# The slope gives the mean squared charge, not the square of the mean charge

You took the strong attraction in (a) to mean that the stretched methylsilane, CH₃–SiH₃, has fragments with large, fixed opposite charges. The attraction is real within this restricted Hartree–Fock (RHF) calculation, but the charges aren't fixed. Compare the height of the black point in (b) with its horizontal position.

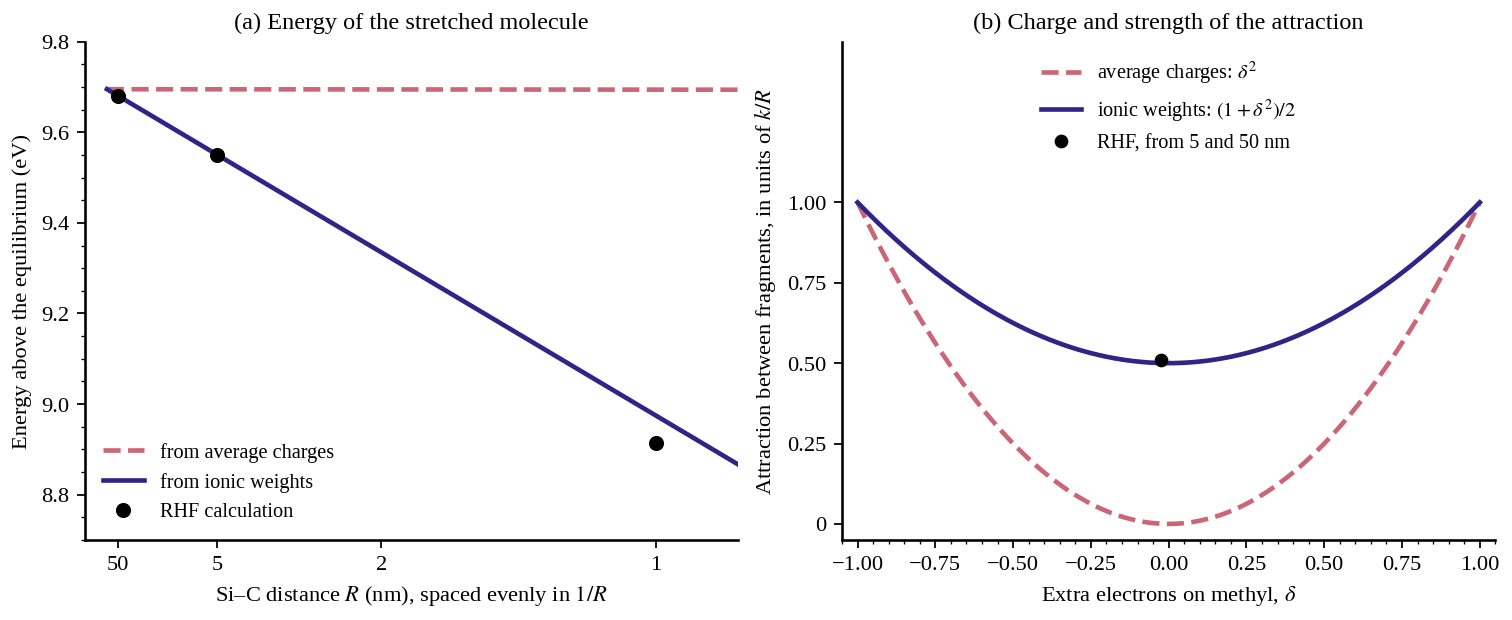

The height comes from energies alone. Between the points at 5 and 50 nm in (a), the energy changes by about 0.13 eV while $1/R$ changes by 0.18 nm⁻¹. Two unit charges attract with energy $-k/R$, where $k=1.44$ eV nm, so they would give 0.26 eV. The ratio of the two energies is the height of the point.

The horizontal position comes from counting electrons: $\delta$ is the average excess on methyl. Your reading amounts to going sideways from the point to the dashed curve. The $\delta$ you meet there is far from the one counted.

Both measurements are right. RHF puts the two bond electrons into one shared orbital, here spread almost equally over the fragments. Each electron is then on methyl with probability of about 1/2, independently of the other. So both are on methyl with weight 1/4, and both on silyl with weight 1/4. These ion pairs have opposite polarity: their charges cancel in the average, but their attractions add. Add the two weights and check the sum against the point.

In general, if $q$ is methyl's charge in units of $e$, silyl has $-q$. The electron count gives $\langle q\rangle=-\delta$, while the slope gives $\langle q^2\rangle$. The vertical gap between the curves in (b) is therefore the variance of the charge:

$$\langle q^2\rangle-\langle q\rangle^2=\frac{1+\delta^2}{2}-\delta^2=\frac{1-\delta^2}{2}.$$

It closes at $\delta=\pm1$, where only one ion pair is left and nothing fluctuates.

For the real molecule, don't expect this tail: its lowest-energy separated fragments are neutral radicals. The shared orbital forces the ion pairs in.